# Pulsed beam on GaN: damage from pairs of mobile defects

I follow one species of mobile defect with concentration $C(t)$ at a fixed depth. My premises are these.

- While the beam is on, for a time $t_{\rm on}$, defects are generated at the constant rate $G$ per volume. While it is off, for a time $t_{\rm off}$, none are generated. I write $g(t)$ for this square wave and $P=t_{\rm on}+t_{\rm off}$ for the period.
- Mobile defects vanish by dynamic annealing with a constant lifetime $\tau$.
- Two mobile defects can bind into a stable pair. The number of such events per volume and time is $KC^2$, which fixes the convention for $K$.
- Diffusion out of the depth considered is contained in $\tau$, and stable pairs neither dissolve nor capture further defects.

Until Problem 7 I leave the loss through pairing out of the balance for $C$, so that

$$\frac{dC}{dt}=g(t)-\frac{C}{\tau}.$$

Throughout, $a=e^{-t_{\rm on}/\tau}$ and $b=e^{-t_{\rm off}/\tau}$. Angle brackets are means over one period of the periodic state.

## Problem 1. The periodic state

*Find the concentrations $C_0$ at the start and $C_1$ at the end of a pulse once the cycle repeats itself.*

**Solution.** With the beam on, and $t$ counted from the start of the pulse, the balance gives

$$C(t)=G\tau-(G\tau-C_0)e^{-t/\tau}.$$

At $t=t_{\rm on}$ this is $C_1=G\tau(1-a)+aC_0$. The pause then multiplies the concentration by $b$, so periodicity demands $C_0=bC_1$. I insert one condition into the other:

$$C_1=G\tau\,\frac{1-a}{1-ab},\qquad C_0=bC_1 .$$

The distance from the plateau $G\tau$ at the start of the pulse follows as

$$G\tau-C_0=G\tau\,\frac{1-ab-b+ab}{1-ab}=G\tau\,\frac{1-b}{1-ab}.$$

The difference between two solutions obeys the balance without its source. It therefore shrinks by the factor $ab<1$ in each cycle, and every starting value leads to this one periodic state.

## Problem 2. Where the defects of a pulse go

*Find the time integral of $C$ over the pulse without integrating an exponential.*

**Solution.** I integrate the balance itself over the pulse:

$$C_1-C_0=Gt_{\rm on}-\frac1\tau\int_{\rm on}C\,dt .$$

The swing on the left is known from Problem 1:

$$C_1-C_0=(1-b)C_1=G\tau Q,\qquad Q=\frac{(1-a)(1-b)}{1-ab}.$$

Hence

$$\int_{\rm on}C\,dt=G\tau\,(t_{\rm on}-\tau Q).$$

Over the whole period the swing cancels, which leaves $\int_P C\,dt=G\tau t_{\rm on}$. The mean concentration is thus

$$\langle C\rangle=G\tau f,\qquad f=\frac{t_{\rm on}}{P},$$

with $f$ the duty factor. The mean depends on the pulse pattern through $f$ alone. A damage rate linear in $C$ would therefore carry no information about $\tau$ in its dependence on the pause at fixed fluence and fixed $G$.

## Problem 3. The mean square

*Find $\langle C^2\rangle$, which sets the rate of pair formation.*

**Solution.** I multiply the balance by $C$:

$$\frac12\frac{d(C^2)}{dt}=g\,C-\frac{C^2}{\tau}.$$

$C$ is continuous at the switching times, because $g$ is finite. Over one period the left side therefore integrates to zero. Since $g=G$ in the pulse and $g=0$ in the pause,

$$\int_P C^2dt=\tau G\int_{\rm on}C\,dt .$$

The integral on the right is the one from Problem 2, so

$$\boxed{\;\langle C^2\rangle=\frac{G^2\tau^2}{t_{\rm on}+t_{\rm off}}\left[t_{\rm on}-\tau\,\frac{(1-a)(1-b)}{1-ab}\right]\;}$$

For $t_{\rm off}=0$ I have $b=1$, the second term vanishes, and $\langle C^2\rangle=(G\tau)^2$ as for a steady beam.

## Problem 4. Damage formed in the dark

*Split the integral of $C^2$ into pulse and pause. What share of the pairs forms while the beam is off?*

**Solution.** The pause starts from $C_1$ and decays, so

$$\int_{\rm off}C^2dt=C_1^2\,\frac{\tau}{2}(1-b^2)=G^2\tau^3\,\frac{(1-a)^2(1-b^2)}{2(1-ab)^2}.$$

In the pulse I square the solution of Problem 1 and integrate:

$$\int_{\rm on}C^2dt=G^2\tau^2\left[t_{\rm on}-2\tau Q+\frac{\tau}{2}\,\frac{(1-b)^2(1-a^2)}{(1-ab)^2}\right].$$

In the sum, the two terms with the squared denominator share the factor $(1-a)(1-b)$. What remains is

$$(1-b)(1+a)+(1-a)(1+b)=2(1-ab),$$

so together they give $+\tau Q$. The sum is $G^2\tau^2(t_{\rm on}-\tau Q)$, which confirms Problem 3 by a separate route. The share formed in the pause is

$$S=\frac{\tau(1-a)^2(1-b^2)}{2(1-ab)^2\,(t_{\rm on}-\tau Q)} .$$

For isolated pulses, $b\to0$, and with $x=t_{\rm on}/\tau$ this becomes $S=(1-a)^2/[2(x-1+a)]$. As $x\to0$, numerator and denominator both tend to $x^2$, and $S\to1$. Pairs from short isolated pulses thus form after the beam has gone off.

## Problem 5. Equal flux in the pulse, equal fluence

*Compare the damage with that of a steady beam of the same $G$ and the same total on-time. How does the ratio depend on $t_{\rm off}$ and on $\tau$?*

**Solution.** Equal on-time at equal flux means equal fluence. I count cycles in the periodic state. One cycle yields $K\int_PC^2dt$ pairs per volume, and the steady beam yields $K(G\tau)^2t_{\rm on}$ in the same on-time. The ratio is

$$\rho=1-\frac{\tau Q}{t_{\rm on}} .$$

By Problem 2, $\tau Q/t_{\rm on}=(C_1-C_0)/(Gt_{\rm on})$. So $\rho$ is the fraction of all annealing that takes place while the beam is on. Neither $K$ nor $G$ enters it.

To see the trends I put $x=t_{\rm on}/\tau$ and $y=t_{\rm off}/\tau$. Taking $e^{-x/2}$ out of $1-a$, and likewise in the other factors, gives

$$Q=\frac{2\sinh(x/2)\sinh(y/2)}{\sinh[(x+y)/2]}=\frac{2}{\coth(x/2)+\coth(y/2)} .$$

*Dependence on the pause.* At fixed $x$, $\coth(y/2)$ falls towards 1 as $y$ grows. Hence $Q$ rises and $\rho$ falls, from 1 at $t_{\rm off}=0$ to

$$\rho_\infty=1-\frac{1-e^{-x}}{x}.$$

*Dependence on the lifetime.* With $h(z)=z\coth z$,

$$1-\rho=\frac{1}{h(x/2)+(t_{\rm on}/t_{\rm off})\,h(y/2)} .$$

The derivative is

$$h'(z)=\frac{\sinh 2z-2z}{2\sinh^2z}>0\quad(z>0).$$

A longer $\tau$ at fixed times lowers both $x$ and $y$, so it lowers $\rho$. For $\tau\to0$ both $h$ diverge and $\rho\to1$. For $\tau\to\infty$ both $h\to1$ and $\rho\to f$. Every ratio between $f$ and 1 therefore belongs to one lifetime, and a single measured ratio determines $\tau$ within the model.

*Short pulses.* For $x\to0$ at fixed $y$, expansion gives $\rho\to\tfrac12x\coth(y/2)$ to first order in $x$.

## Problem 6. Equal mean flux, equal fluence

*Now compare with a steady beam of generation rate $fG$, which delivers the same fluence in the same total time.*

**Solution.** The steady beam holds $C=fG\tau$, which equals $\langle C\rangle$ from Problem 2. The ratio of the damages is

$$M=\frac{\langle C^2\rangle}{\langle C\rangle^2}=\frac{\rho}{f}.$$

From Problem 5, $f<\rho<1$, so

$$1<M<\frac1f .$$

The direction of the pulsing effect thus depends on what is held fixed. At equal flux in the pulse, pauses reduce the damage. At equal mean flux, pulsing increases it, because pair formation weights the peaks of $C$. I have to state the reference beam whenever I quote a ratio.

## Problem 7. Paying for the pairs

*Each pairing event removes two mobile defects. Bound the error made by leaving this loss out.*

**Solution.** The full balance is

$$\frac{dC}{dt}=g-\frac C\tau-2KC^2 .$$

The useful measure of yield is the fraction $\eta$ of generated defects that end in stable pairs:

$$\eta=\frac{2K\int_PC^2dt}{Gt_{\rm on}} .$$

With the linear balance this is

$$\eta_{\rm lin}=\varepsilon\rho,\qquad \varepsilon=2KG\tau^2 .$$

I start all solutions from $C=0$. The additional loss can only lower $C$, so the full solution stays below the linear one and hence below $G\tau$. This gives $2KC^2\le2KG\tau\,C$, and the full solution obeys

$$\frac{dC}{dt}\ge g-\frac{C}{\tau'},\qquad \tau'=\frac{\tau}{1+\varepsilon}.$$

It therefore lies between the linear solutions with lifetimes $\tau'$ and $\tau$. The difference of two solutions of the full balance decays at least as fast as $e^{-t/\tau}$, so a periodic state is reached here too, and the order survives in it:

$$\frac{\varepsilon}{(1+\varepsilon)^2}\,\rho(\tau')\le\eta\le\varepsilon\,\rho(\tau).$$

For a value between the bounds I solve the full balance in the variables $u=C/(G\tau)$ and $s=t/\tau$. In the pulse, $u'=1-u-\varepsilon u^2$. With $\lambda=\sqrt{1+4\varepsilon}$ and $u_\pm=(-1\pm\lambda)/(2\varepsilon)$ the solution is

$$u=\frac{u_++w\,u_-e^{-\lambda s}}{1+w\,e^{-\lambda s}},\qquad w=\frac{u_+-u_0}{u_0-u_-}.$$

In the pause, with $s$ counted from its start,

$$u=\frac{u_1e^{-s}}{1+\varepsilon u_1(1-e^{-s})}.$$

Here $u_0$ and $u_1$ are the values at the start and end of the pulse. Periodicity fixes $u_0$, and then $\eta=(\varepsilon/x)\int u^2ds$ over one period.

## Problem 8. A lifetime for GaN under pulsed silicon ions

*A GaN layer at 300 K receives silicon ions in pulses of 1 ms with pauses of 5 ms. A made-up reading gives a damage ratio $\rho$ of 0.30 ± 0.02 relative to a steady beam of the same flux and fluence. Find $\tau$ and predict the ratio for other pauses.*

**Solution.** I take all the damage in the reading to be stable pairs and use the linear balance. The duty factor is 0.167, which lies below the reading, so Problem 5 guarantees one solution. I solve

$$1-\frac{\tau}{t_{\rm on}}\frac{(1-a)(1-b)}{1-ab}=\rho$$

for $t_{\rm on}/\tau$ and find 0.730. Hence

$$\tau=\frac{t_{\rm on}}{x}$$

is 1.37 ms. Because $\rho$ falls with $\tau$, the ends of the reading's interval give the ends for the lifetime, 1.24 ms and 1.53 ms.

With the central lifetime and the same pulse length I predict:

| pause (ms) | $\rho$, equal pulse flux | $M$, equal mean flux | $S$, share formed in the pause |
|---|---|---|---|
| 0.5 | 0.674 | 1.01 | 0.319 |
| 1 | 0.521 | 1.04 | 0.460 |
| 2 | 0.386 | 1.16 | 0.571 |
| 20 | 0.290 | 6.10 | 0.633 |

The second column falls towards $\rho_\infty$, which is 0.290 here. These numbers, like $\tau$, belong to the model and to the made-up reading. They are not material constants of GaN.

Compared with a steady beam of equal pulse flux, longer pauses lower the damage, whereas compared with one of equal mean flux they raise it. The figure shows both ratios, $\rho$ and $M$, at equal fluence against the pause, with the pulse length held at 1 ms and the lifetime at 1.37 ms. They start together at 1 without a pause and then separate, $\rho$ levelling off while $M$ keeps growing; the reading that fixed $\tau$ lies on the curve for $\rho$.

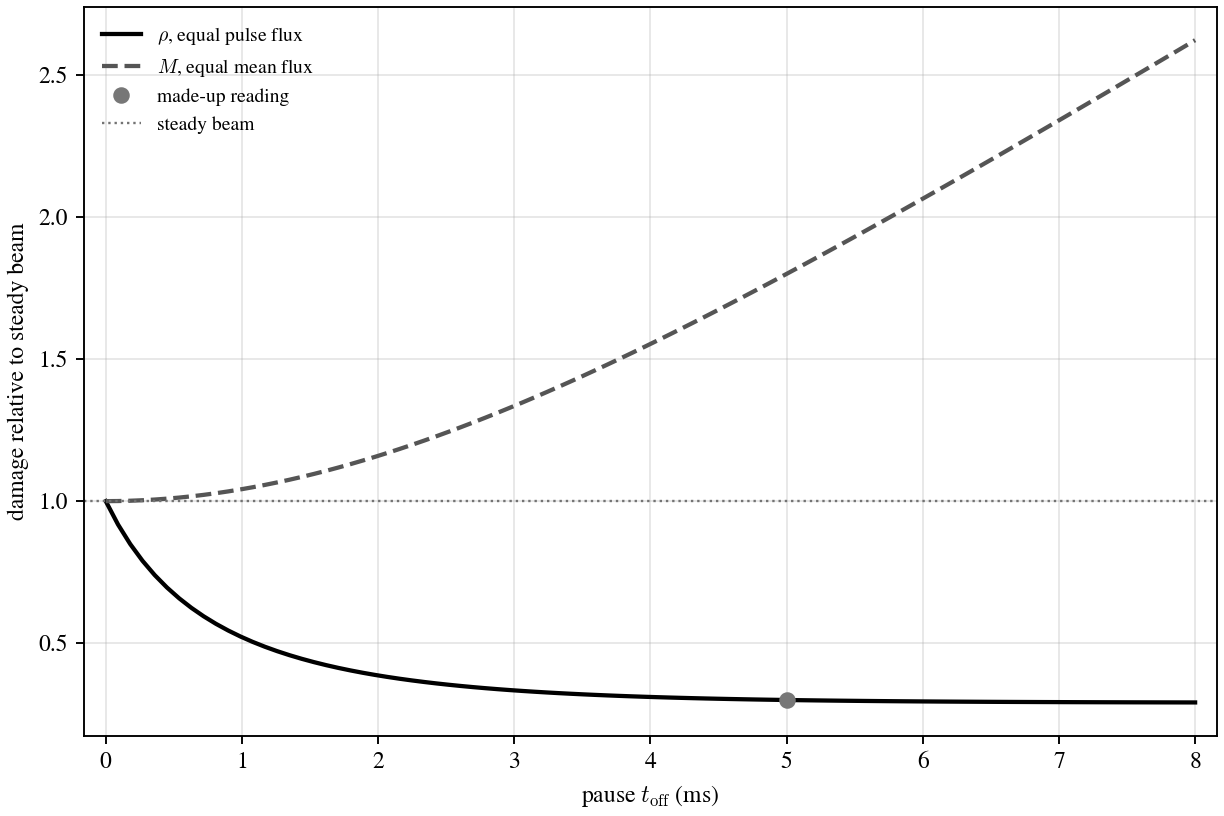

## Problem 9. Yield, and whether room temperature holds

*The ion flux in the pulse is 10¹³ cm⁻² s⁻¹, the ion energy 60 keV and the fluence 10¹⁵ cm⁻². The layer is the front of a free-standing GaN slab 400 µm thick, whose back is held at 300 K. Find the density of stable pairs, and check that $\tau$ may be treated as constant against beam heating.*

**Solution.** I assume that each ion leaves $\xi$ = 1 mobile defect per nm of depth, and I assume a pairing coefficient $K$ of 3 × 10⁻¹⁷ cm³ s⁻¹. The generation rate in the pulse is the flux $F$ times $\xi$:

$$G=\xi F,$$

which is 1.00 × 10²⁰ cm⁻³ s⁻¹. The plateau $G\tau$ is 1.37 × 10¹⁷ cm⁻³, and $\varepsilon=2KG\tau^2$ is 0.0113.

The linear balance gives $\eta_{\rm lin}=\varepsilon\rho$, or 0.338 %. The lower bound from Problem 7 is 0.333 %, and the periodic solution of the full balance gives 0.336 %, between the two.

A fluence $\Phi$ generates $\xi\Phi$ defects per volume. The fraction $\eta$ of them is bound, two to a pair, so the density of pairs is

$$D=\tfrac12\,\eta\,\xi\,\Phi .$$

With the full balance this is 1.68 × 10¹⁹ cm⁻³. The implant takes $\Phi/(fF)$, or 600 s.

For the heating I bound the temperature rise from above. I replace the pulses by a steady beam of the pulse flux, turn all the ion energy into heat at the front face, and let it leave through the back alone. Each replacement can only raise the front temperature. For one-dimensional conduction with constant conductivity $\kappa$ the steady rise is then

$$\Delta T_{\max}=\frac{F E_{\rm ion}\,d}{\kappa}.$$

For $\kappa$ I use the lattice thermal conductivity of wurtzite GaN, 210 W/(m K) at 300 K (compiled value, Toher 2017). The bound is 0.00183 K.

To translate this into a change of lifetime I assume $\tau\propto e^{E_a/k_BT}$ with an assumed activation energy $E_a$ of 0.3 eV. With $T_0$ the temperature of the back, the logarithm of $\tau$ then falls by at most

$$\frac{E_a}{k_B}\left(\frac1{T_0}-\frac1{T_0+\Delta T_{\max}}\right),$$

which is 7.08 × 10⁻⁵. This is less than the relative half-width of the lifetime interval in Problem 8, so within this model beam heating does not limit the determination of $\tau$. The mean square of Problem 3 may be used with the room-temperature lifetime, and the pair density follows from it with the bounds of Problem 7.